# Scaling of Clarke's and Slack's minimum thermal conductivities

**Student:** You fix the phonon mean free path by hand. Why should moduli and masses then dictate the form of the conductivity $\kappa$?

**Lecturer:** Start in the classical limit, where each vibrational mode has heat capacity $k_B$, so that $\hbar$ and the temperature $T$ drop out. Let $\kappa$ depend on $k_B$, the mean atomic mass $M_a$, the density $\rho$, Young's modulus $E$ and pure numbers. The kelvin enters through $k_B$ alone, so $\kappa\propto k_B$, and $\kappa/k_B$ has the dimension 1/(length × time). Put $\kappa/k_B\propto M_a^{a}\rho^{b}E^{c}$ and compare powers:

- mass: $a+b+c=0$
- length: $-3b-c=-1$
- time: $-2c=-1$

The solution is $c=1/2$, $b=1/6$, $a=-2/3$. Hence
$$\kappa=\Phi\,k_B M_a^{-2/3}\rho^{1/6}E^{1/2},$$
where $\Phi$ can depend on pure numbers such as Poisson's ratio $\nu$ and the number $N$ of atoms in the primitive cell.

**Student:** Then the physics sits in $\Phi$. What does Clarke put there?

**Lecturer:** He uses the kinetic formula $\kappa=\frac13 C v\Lambda$ with three premises. With $n=\rho/M_a$ atoms per volume, the heat capacity per volume is $C=3k_Bn$. The mean free path is one atomic spacing, $\Lambda=n^{-1/3}$. The speed is $v=c\,(E/\rho)^{1/2}$, with the coefficient $c$ = 0.87. Therefore
$$\kappa_C=k_B v\,n^{2/3}=c\,k_BM_a^{-2/3}\rho^{1/6}E^{1/2}.$$

Take a model gate oxide MO₂, elastically isotropic and thick enough that its surfaces do not enter. Its atoms have the given masses 178.49 amu (M, the mass of hafnium) and 15.999 amu (O). We assume $E$ = 200 GPa, $\rho$ = 10 g/cm³, $\nu$ = 0.3 and $N$ = 12. Then $M_a$ = 70.2 amu, $v$ = 3890 m/s and $\kappa_C$ = 1.05 W/(m K).

**Student:** If I double every mass but leave the structure and the stiffness alone, your formula says $\kappa$ falls by $2^{-2/3}$.

**Lecturer:** That exponent holds at fixed $\rho$. You fixed $n$, so $\rho=nM_a$ doubles too, and
$$\kappa_C=c\,k_B\,n^{1/6}E^{1/2}M_a^{-1/2}.$$
Your factor is $2^{-1/2}$.

## One wavelength instead of one spacing

**Student:** A long wave can hardly lose its identity within one atomic spacing. Let its path grow with its wavelength.

**Lecturer:** That is Slack's premise: $\Lambda=2\pi/q$ at wave number $q$. Take three acoustic branches with $\omega=v_iq$. Each has $q^2dq/(2\pi^2)$ modes per volume and ends at $q_c$, where it holds one mode per cell: $q_c^3=6\pi^2n/N$. Summing $\frac13k_Bv_i\Lambda$ over the modes gives
$$\kappa_A=\sum_i\frac{k_Bv_i}{3}\int_0^{q_c}\frac{q^2}{2\pi^2}\frac{2\pi}{q}\,dq=\frac{k_Bq_c^2}{6\pi}\sum_iv_i=\left(\frac{\pi}{6}\right)^{1/3}k_B\left(\frac nN\right)^{2/3}\sum_iv_i .$$
The model oxide has $\kappa_A$ = 0.443 W/(m K).

**Student:** So a large cell makes $\kappa$ vanish as $N^{-2/3}$? The atoms are still there.

**Lecturer:** The acoustic part vanishes. The other $3n(1-1/N)$ modes per volume are optical, and they need a premise of their own. Give them Clarke's speed $v$ and path $n^{-1/3}$; they add $\kappa_O=\kappa_C(1-1/N)$. With $g=(\pi/6)^{1/3}\sum_iv_i/v$ the total is
$$\frac{\kappa_A+\kappa_O}{\kappa_C}=1+gN^{-2/3}-N^{-1}.$$

- At $N=1$ there are no optical modes, and the ratio is $g$ = 2.22.
- For $N\to\infty$ the ratio tends to 1, so Slack's acoustic part plus these optical modes tends to Clarke's value. The leading correction is $+gN^{-2/3}$.
- The derivative is $N^{-2}(1-\frac23gN^{1/3})$. It is negative for all $N\ge1$ because $g>3/2$ here, so the ratio falls steadily.

**Student:** Where is the crossover?

**Lecturer:** That depends on what you compare. With $N$ treated as continuous, the acoustic part equals Clarke's whole value at $N=g^{3/2}$ = 3.32. It equals the optical part at $N$ = 4.73. The total comes within 1/10 of Clarke's value at $N$ = 89.5. At our $N$ the optical part is 0.958 W/(m K) and the total 1.40 W/(m K).

## Poisson's ratio

**Student:** Clarke's $c$ ignores $\nu$, while Slack's speeds do not. Is that consistent?

**Lecturer:** Test it. For an isotropic solid the longitudinal speed and the speed of the two transverse branches are
$$v_L=\sqrt{\frac{E}{\rho}\,\frac{1-\nu}{(1+\nu)(1-2\nu)}},\qquad v_T=\sqrt{\frac{E}{2\rho(1+\nu)}} .$$
Let $f=(v_L+2v_T)\sqrt{\rho/E}$ and hold $E$, $\rho$ and $n$ fixed.

For small $\nu$ the linear terms in $v_L$ cancel, and the transverse pair gives
$$f=1+\sqrt2-\frac{\nu}{\sqrt2}+O(\nu^2).$$
For $\delta=\frac12-\nu\to0$ the longitudinal term diverges:
$$f=\frac{1}{\sqrt{6\delta}}+\frac{2}{\sqrt3}+O(\sqrt\delta).$$
The two contributions match when $v_L=2v_T$, or $1-\nu=2(1-2\nu)$, which gives $\nu=1/3$. Our $\nu$ is below that, so the transverse pair contributes more to $\kappa_A$.

The arithmetic mean speed $f/3$, in units of $(E/\rho)^{1/2}$, equals Clarke's $c$ at $\nu$ = 0.390. At our $\nu$ it is 0.800. The two speed conventions therefore differ for this model.

**Student:** A conductivity that diverges as $\nu\to1/2$ cannot be a minimum of anything.

**Lecturer:** The divergence came from taking the classical limit first. As $v_L$ grows, so do the longitudinal frequencies, and at fixed $T$ those modes freeze out. We need the temperature dependence to see where.

## Temperature

**Lecturer:** Replace $k_B$ for each mode by the oscillator heat capacity
$$k_B\frac{x^2e^x}{(e^x-1)^2}=k_B\left(1-\frac{x^2}{12}+\dots\right),\qquad x=\frac{\hbar\omega}{k_BT}.$$
Keep $\Lambda=2\pi/q$ at every $T$. With $t_i=k_BT/(\hbar v_iq_c)$, branch $i$ is multiplied by
$$G(t_i)=2t_i^2\int_0^{1/t_i}\frac{x^3e^x}{(e^x-1)^2}\,dx .$$

*Hot side.* Integrating the series gives $G=1-1/(24t^2)+\dots$, so the acoustic part drops by the fraction
$$\epsilon=\frac{1}{24}\left(\frac{\hbar q_c}{k_BT}\right)^2\frac{\sum_iv_i^3}{\sum_iv_i}.$$

*Cold side.* The integral tends to $6\zeta(3)$, and its missing tail is $t^{-3}e^{-1/t}$ to leading order. Thus $G=12\zeta(3)t^2-(2/t)e^{-1/t}+\dots$, and
$$\kappa_A\to\frac{2\zeta(3)}{\pi}\,\frac{k_B^3T^2}{\hbar^2}\sum_i\frac1{v_i}.$$

**Student:** The speeds have moved to the denominator. Stiffening the oxide now *lowers* its conductivity?

**Lecturer:** Yes, under this premise. A stiffer branch has fewer thermally occupied modes, and that loss outweighs its higher speed. The cell has dropped out as well, since $q_c$ cancels. Setting the cold law equal to the classical plateau defines
$$T^*=\frac{\hbar q_c}{k_B}\sqrt{\frac{\sum_iv_i}{12\zeta(3)\sum_i1/v_i}} .$$
At fixed $\nu$, the exponents of the acoustic part are:

| | $E$ | $\rho$ | $M_a$ | $N$ | $T$ |
|---|---|---|---|---|---|
| plateau, $T\gg T^*$ | 1/2 | 1/6 | −2/3 | −2/3 | 0 |
| cold law, $T\ll T^*$ | −1/2 | 1/2 | 0 | 0 | 2 |
| $T^*$ | 1/2 | −1/6 | −1/3 | −1/3 | – |

**Student:** So I can cross over at fixed temperature by changing the material.

**Lecturer:** Change one parameter and keep the others. Setting $T^*=T$, the last row puts the crossovers at $E(T/T^*)^2$, $\rho(T^*/T)^6$, $M_a(T^*/T)^3$ and $N(T^*/T)^3$, where $T^*$ belongs to the starting material. Large $E$ and small $\rho$, $M_a$ or $N$ lead to the cold side. At fixed $\nu$ the correction $\epsilon$ scales as $(T^*/T)^2$, so the same row gives its dependence on each parameter.

For the model oxide $T^*$ = 51.8 K. At 400 K the crossover modulus is 1.19 × 10⁴ GPa. The crossover cell size is below one atom, so every possible $N$ lies on the classical side.

**Student:** And the divergence at $\nu\to1/2$?

**Lecturer:** Apply the same matching to the longitudinal branch alone: $12\zeta(3)t_L^2=1$. With $v_L\approx(E/\rho)^{1/2}(6\delta)^{-1/2}$ this gives
$$\delta^*=\frac{E}{72\,\zeta(3)\,\rho}\left(\frac{\hbar q_c}{k_BT}\right)^2 .$$
At 400 K it equals 0.00475. For $\delta\ll\delta^*$ the longitudinal contribution follows the cold law, varies as $1/v_L\propto\sqrt\delta$, and goes to zero. At fixed $T$ the conductivity stays finite.

**Student:** Does Clarke's formula cross over at the same place?

**Lecturer:** No. Give all $3n$ modes per volume a Debye spectrum with speed $v$. It ends at the wave number $(6\pi^2n)^{1/3}=N^{1/3}q_c$, above the acoustic cutoff $q_c$. Let $\Theta=\hbar v(6\pi^2n)^{1/3}/k_B$. Then $\kappa_C$ is multiplied by
$$D=3\left(\frac T\Theta\right)^3\int_0^{\Theta/T}\frac{x^4e^x}{(e^x-1)^2}\,dx .$$
On the hot side $D=1-\Theta^2/(20T^2)+\dots$. On the cold side $D=\frac{4\pi^4}{5}(T/\Theta)^3-(3\Theta/T)e^{-\Theta/T}+\dots$. The leading laws meet at $T_C=\Theta\,(5/4\pi^4)^{1/3}$. In the model oxide $T_C$ exceeds $T^*$ mainly because of the higher cutoff: with $N=1$, where the cutoffs coincide, $T^*$ would be 119 K. Here are the model's numbers:

| Quantity | Slack, acoustic part | Clarke |
|---|---|---|
| classical plateau, W/(m K) | 0.443 | 1.05 |
| crossover temperature, K | 51.8 | 120 |
| leading reduction at 400 K, % | 1.46 | 8.16 |
| full integral at 400 K, W/(m K) | 0.437 | 0.965 |

At 5 K the cold law gives an acoustic part of 0.00414 W/(m K).

**Student:** At $T^*$ itself, may I read the value off the plateau?

**Lecturer:** No. Each mode's heat capacity is below $k_B$, so the full curve lies below the plateau. The integrand of $G$ is positive, so cutting it off at $1/t$ also puts the curve below the cold law. At $T^*$ the full integral gives 0.543 of the plateau value.

The full curve leaves the cold law and bends gradually towards the classical plateau, passing well below the corner where the two limits meet at $T^*$. Plotted is the acoustic part $\kappa_A$ of the model oxide against temperature, with its atomic masses, $E$ = 200 GPa, $\rho$ = 10 g/cm³, $\nu$ = 0.3 and $N$ = 12 held fixed.

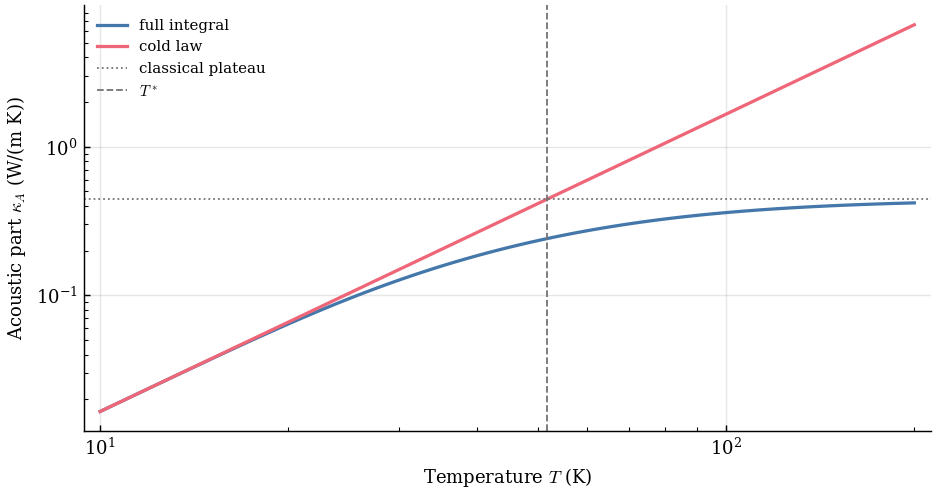

**Student:** Then in what sense is either result a minimum?

**Lecturer:** In the sense of the chosen path. At fixed heat capacity and speed, $\kappa$ is proportional to $\Lambda$, so half a wavelength in place of one halves $\kappa_A$. The derivation turns a shortest allowed path into a conductivity; it does not prove that no shorter path exists.